# A second atom to settle lead

In a lead atom, the two innermost electrons have a magnetic interaction energy $E_B$. A self-consistent calculation puts it above the simple formula $\alpha^2Z^3/4$ (in hartrees, with $\alpha\approx1/137$). Does the formula need the same correction factor for every element, or one that changes with nuclear charge $Z$, through relativity and a lower effective charge, mainly due to screening by the atom's other electrons? The red line and the solid black curve draw these two ideas. Both were adjusted to pass through the blue lead point, so lead can't decide.

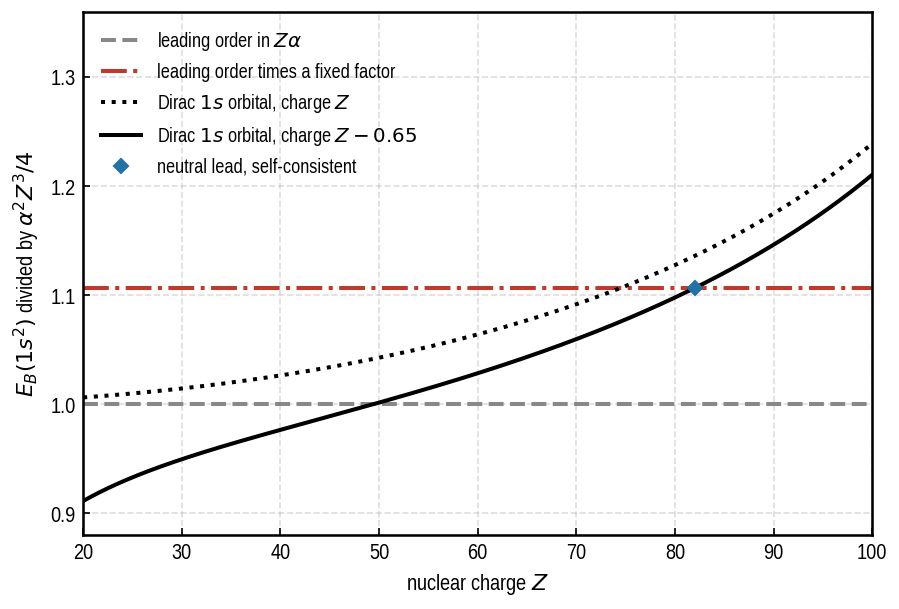

## The test: tin

Repeat the calculation for tin, $Z=50$. Read the red line and the solid curve there, each to about $0.005$. Their gap is $0.11\pm0.01$.

One unit on the vertical axis is worth

$$\frac{50^3}{4\times137^2}\times27.2\ \text{eV}\approx45.3\ \text{eV},$$

so the predictions differ by

$$\Delta E=(0.11\pm0.01)\times45.3\ \text{eV}=5.0\pm0.5\ \text{eV}.$$

A calculation good to 1 eV would separate them.

If tin lands on the solid curve, compare its height with the grey dashed line. Relativity lifts the energy from grey to dotted; the lower effective charge, $Z-0.65$, brings it down from dotted to solid. What remains at tin shows how well the simple formula can do while leaving out both effects.